Møller–Plesset series of the half-filled Hubbard dimer and of bipartite lattices

1. Model, conventions and results

Two tunnel-coupled quantum dots in a gated semiconductor, with one orbital per dot and two electrons in total, form a model system called the Hubbard dimer. It is the smallest member of a family of lattices that can be treated together. The premises are as follows.

(a) There are L sites, L finite and even, with L/2 electrons of each spin (half filling). The Hamiltonian is
H = K + U Σ_r n_r↑ n_r↓,  K = Σ_σ Σ_rs h_rs c†_rσ c_sσ,
where n_rσ = c†_rσ c_rσ and U > 0.

(b) The matrix h is real and symmetric. The lattice is bipartite: the sites divide into sets A and B, and h_rs is nonzero only between a site of A and a site of B. In particular h_rr = 0.

(c) The matrix h has no zero eigenvalue.

The Møller–Plesset (MP) partition is H(λ) = F + λV, where F is the sum of one-electron Fock operators of the restricted Hartree–Fock (RHF) reference, V = H − F, and λ = 1 restores H. E(n) is the coefficient of λⁿ in the energy, and the MPn energy is the sum E(0) + … + E(n).

Three results will be derived:
• On every lattice obeying (a) to (c), E(3) = E(5) = E(7) = … = 0.
• In third order the two ladder terms are equal, and together they cancel the ring terms.
• For the dimer with hopping −t, t > 0: E(2) = −U²/(16t), E(3) = 0, E(4) = U⁴/(4⁵ t³).

2. Orbitals come in pairs

Let η_r = +1 on A and −1 on B. Let φ be a real, normalised eigenvector of h with eigenvalue ε. Where h_rs is nonzero, η_s = −η_r, so
Σ_s h_rs η_s φ(s) = −η_r Σ_s h_rs φ(s) = −ε η_r φ(r).
Hence φ̄(r) = η_r φ(r) is an eigenvector with eigenvalue −ε. By premise (c) no eigenvalue is its own partner, so L/2 eigenvalues are negative and L/2 are positive.

The reference Φ fills the negative levels with both spins. Every other determinant with the same electron numbers has a higher eigenvalue of K, so Φ is non-degenerate. Occupied orbitals are labelled i, j, k, l and empty ones a, b, c, d. The partner of an occupied orbital is empty, and the reverse.

The pairing fixes the density. Completeness of the orbitals gives Σ_p φ_p(r)² = 1 over all p. Partners have equal squares at each site, so the occupied half of the sum is 1/2:
⟨n_rσ⟩ = Σ_i φ_i(r)² = 1/2 on every site.

3. The Fock operator and the perturbation

The interaction acts between opposite spins on one site. The orbitals have pure spin, so ⟨c†_r↑ c_r↓⟩ = 0 and there is no exchange term. An electron of spin σ therefore feels the mean field U⟨n_r,−σ⟩ = U/2, and the Fock matrix is
f_rs = h_rs + (U/2) δ_rs.
Its eigenvectors are those of h. The orbitals that produced the mean field are thus reproduced by it, which makes Φ a self-consistent RHF reference. This is the reference used throughout.

With N the total number operator, F = K + (U/2)N. Define m_rσ = n_rσ − 1/2. Expanding the product,
m_r↑ m_r↓ = n_r↑ n_r↓ − (n_r↑ + n_r↓)/2 + 1/4,
so that
V = U Σ_r n_r↑ n_r↓ − (U/2) Σ_r (n_r↑ + n_r↓) = W − UL/4,  W = U Σ_r m_r↑ m_r↓.
At half filling N = L, and therefore
H(λ) = UL/2 − λUL/4 + K + λW.

All nontrivial λ dependence sits in K + λW. Let e(λ) be its lowest eigenvalue in the half-filled sector. The energy is
E(λ) = UL/2 − λUL/4 + e(λ).

4. Why the odd orders vanish

Transform the spin-down electrons into holes and leave the spin-up electrons alone:
Q c_r↓ Q† = η_r c†_r↓,  Q c_r↑ Q† = c_r↑.
The new operators obey the same anticommutation relations as the old ones. On a finite lattice this guarantees that a unitary operator Q exists.

Effect on the hopping. The spin-down part of K becomes
Σ_rs h_rs η_r η_s c_r↓ c†_s↓ = −Σ_rs h_rs η_r η_s c†_s↓ c_r↓ = Σ_rs h_rs c†_s↓ c_r↓.
The first equality uses h_rr = 0, so that the two operators anticommute. The second uses η_r η_s = −1 wherever h_rs is nonzero. Since h is symmetric, this is the original spin-down hopping. Thus Q K Q† = K.

Effect on the interaction. Because n_r↓ becomes 1 − n_r↓, m_r↓ becomes −m_r↓. The factor m_r↑ is unchanged, so Q W Q† = −W.

Effect on the electron numbers. The number of spin-down electrons changes from L/2 to L − L/2 = L/2. The half-filled sector is mapped onto itself.

Together,
Q (K + λW) Q† = K − λW
within the sector. Unitarily related operators have the same eigenvalues, so e(λ) = e(−λ).

At λ = 0 the lowest level is non-degenerate and the matrix is finite. Its eigenvalue is therefore analytic near λ = 0, and its Taylor coefficients are the Rayleigh–Schrödinger energies. An even analytic function has no odd coefficients. The one odd term left in E(λ) is the explicit linear one:
E(1) = −UL/4,  E(2k+1) = 0 for k = 1, 2, 3, …
It follows that MP3 gives the MP2 energy, and MP5 gives the MP4 energy.

5. How ladders cancel rings in MP3

The symmetry argument shows that the third-order sum is zero. The working equations show which parts cancel.

Let |i→a⟩ = c†_a c_i |Φ⟩ within one spin. Since ⟨m_rσ⟩ = 0, acting with m_rσ on the reference yields single excitations of that spin:
m_rσ |Φ⟩ = Σ_ia φ_i(r) φ_a(r) |i→a⟩.
W contains one such factor for each spin. Hence W|Φ⟩ consists of double excitations, i→a for spin up and j→b for spin down, with coupling
v_ia,jb = U Σ_r φ_i(r) φ_a(r) φ_j(r) φ_b(r).
The first-order amplitudes are the couplings divided by the reference energy minus the excited energy:
A_ia,jb = −v_ia,jb / (ε_a − ε_i + ε_b − ε_j).
The constant U/2 in the Fock levels drops out of these differences. The second-order energy is E(2) = Σ v_ia,jb A_ia,jb.

The third-order energy is the expectation value of V − E(1) in the first-order wavefunction. Here V − E(1) = W, because E(1) = −UL/4. One needs m_r between two single excitations of the same spin:
⟨i→a| m_r |k→c⟩ = δ_ik φ_a(r) φ_c(r) − δ_ac φ_i(r) φ_k(r).
The first term moves the particle. The second moves the hole, and its minus sign comes from exchanging two fermion operators. The constant 1/2 in m_r removes the reference density from the diagonal.

W multiplies one such bracket for spin up by one for spin down. The product has four terms, so E(3) = P + G + X₁ + X₂, with sums over all repeated labels and over r:
P = U Σ A_ia,jb A_ic,jd φ_a φ_c φ_b φ_d  (two particles scatter: particle ladder)
G = U Σ A_ia,jb A_ka,lb φ_i φ_k φ_j φ_l  (two holes scatter: hole ladder)
X₁ = −U Σ A_ia,jb A_ic,lb φ_a φ_c φ_j φ_l  (particle up, hole down)
X₂ = −U Σ A_ia,jb A_ka,jd φ_i φ_k φ_b φ_d  (hole up, particle down)
All orbitals are taken at site r. The name "ring" here denotes X₁ + X₂, the whole particle–hole term of the antisymmetrised MP3 formula.

Now relabel the spin-down orbitals by their partners: each occupied j becomes the partner of an empty orbital b′, and each empty b becomes the partner of an occupied orbital j′. Two facts make the amplitudes invariant.
• The product φ_j φ_b becomes η_r² φ_b′ φ_j′ = φ_j′ φ_b′.
• The difference ε_b − ε_j becomes −ε_j′ + ε_b′, the same difference in the new labels.
Hence A_ia,jb = A_ia,j′b′.

Apply this to P. The shared hole j becomes a shared particle b′, while the particles b and d become holes j′ and l′. The site factor φ_b φ_d becomes φ_j′ φ_l′, again because η_r² = 1. Therefore
P = U Σ A_ia,j′b′ A_ic,l′b′ φ_a φ_c φ_j′ φ_l′ = −X₁.
The same relabelling of G gives G = −X₂. Finally, A_ia,jb = A_jb,ia, so exchanging the roles of the two spins turns X₁ into X₂. The result is
P = G = −(X₁ + X₂)/2,  E(3) = P + G + X₁ + X₂ = 0.

The signs are fixed as well. P can be written as a sum of squares,
P = U Σ_r Σ_ij [Σ_ab A_ia,jb φ_a(r) φ_b(r)]² ≥ 0,
so for U > 0 the ladders are never negative and the rings never positive.

6. The dimer to all orders

For L = 2 and h₁₂ = h₂₁ = −t the orbitals are
g = (1, 1)/√2 with energy −t,  u = (1, −1)/√2 with energy +t.
Each spin has one electron. In site language m₁ is +1/2 on site 1 and −1/2 on site 2, and m₂ = −m₁. In the orbital basis m₁ has zero diagonal elements and ⟨g|m₁|u⟩ = 1/2. Therefore W = 2U m₁↑ m₁↓ flips both electrons between g and u with matrix element 2U × 1/2 × 1/2 = U/2.

Of the four states in the sector, |gg⟩ and |uu⟩ couple to each other:
K + λW = [ −2t, λU/2 ; λU/2, +2t ].
The eigenvalues are ±√(4t² + λ²U²/4). The other pair, |gu⟩ and |ug⟩, has K = 0 and eigenvalues ±λU/2, which lie above the lower root of the first pair. With x = (U/4t)²,
e(λ) = −2t √(1 + λ²x),
E(λ) = U − λU/2 − 2t √(1 + λ²x).

The expansion √(1 + y) = 1 + y/2 − y²/8 + y³/16 − … with y = λ²x gives
E(0) = U − 2t,
E(1) = −U/2,
E(2) = −t x = −U²/(16t),
E(3) = 0,
E(4) = t x²/4 = U⁴/(4⁵ t³),
E(5) = 0,
E(6) = −t x³/8.
The RHF energy is E(0) + E(1) = −2t + U/2. At λ = 1 the closed form is the full ground-state energy, E = U/2 − 2t √(1 + x).

The ladder terms follow from Section 5. The single amplitude is A = −(U/2)/(4t) = −U/(8t), and Σ_r φ_u(r)⁴ = 1/2, so
P = G = U³/(128 t²),  P + G = U³/(64 t²),  X₁ + X₂ = −U³/(64 t²).
The ladder sum divided by |E(2)| is U/(4t) = √x. The third order vanishes by cancellation, whatever the size of its parts.

7. Convergence and an error bound

For k ≥ 1 the even term is E(2k) = −2t b_k xᵏ, where b_k is the binomial coefficient of 1/2 over k. These coefficients alternate in sign, and
|b_(k+1)| / |b_k| = (k − 1/2)/(k + 1) = 1 − 3/(2(k + 1)).
This ratio is below 1 and tends to 1. For x > 1 the terms eventually grow and the series diverges. For x < 1 it converges. At x = 1 the magnitudes still fall to zero, because the sum of 3/(2(k + 1)) over k diverges. The alternating series then converges, and Abel's theorem gives its value √2 for the square root. The dimer series at λ = 1 thus converges for U ≤ 4t and diverges for U > 4t.

In the convergent range the terms alternate and decrease from second order on. The truncation error is then smaller than the first omitted nonzero term and has its sign. Since E(4) > 0 and E(6) < 0, the MP2 energy lies below the true energy of the model and the MP4 energy lies above it.

The correlation energy E_c = E − (−2t + U/2) of the dimer, in units of t, is plotted against U/t at λ = 1, together with its MP2, MP4 and MP6 approximations. The exact curve runs between MP2 and MP4, and all four curves merge at small U/t. Beyond the convergence boundary U = 4t the approximations spread apart, and near the right edge MP6 falls even below MP2.

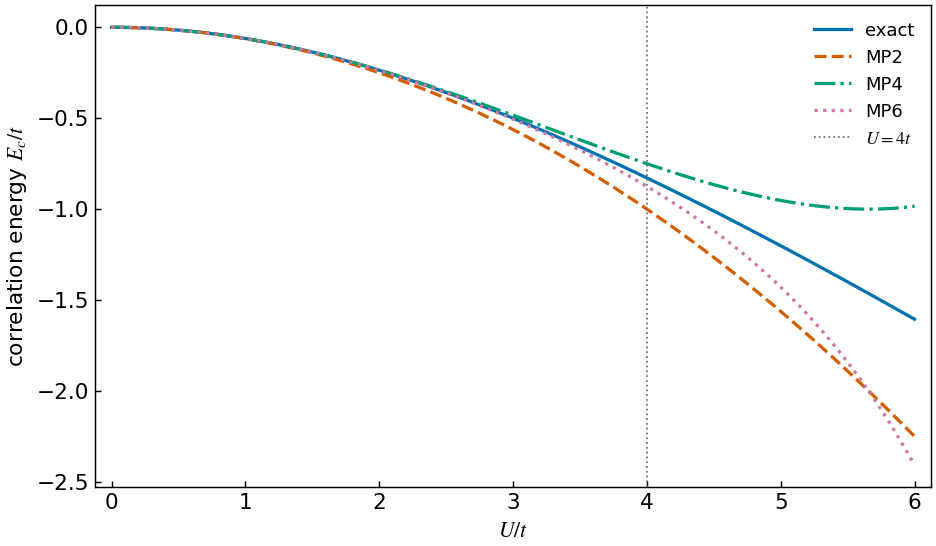

8. Numerical illustration: U/t = 1, 2 and 4

Take the model double dot with an assumed hopping t = 1 meV. The correlation energy is E_c = E − (−2t + U/2) = −2t(√(1 + x) − 1). MP2 approximates it by E(2), and MP4 by E(2) + E(4).

U/t = 1:
E(2) = −0.06250 meV, E(3) = 0, E(4) = 9.766 × 10⁻⁴ meV
E(2) + E(4) = −0.06152 meV, E_c = −0.06155 meV

U/t = 2:
E(2) = −0.2500 meV, E(3) = 0, E(4) = 0.01562 meV
E(2) + E(4) = −0.2344 meV, E_c = −0.2361 meV

U/t = 4:
E(2) = −1.000 meV, E(3) = 0, E(4) = 0.2500 meV
E(2) + E(4) = −0.7500 meV, E_c = −0.8284 meV

In all three cases E_c lies between the MP2 and MP4 values, as the alternating series requires. The last case sits on the boundary of convergence, x = 1. There the ladders contribute 1.000 meV and the rings −1.000 meV to third order, each equal in magnitude to E(2), and they cancel. The MP4 error is 0.0784 meV, within the bound |E(6)| = 0.125 meV.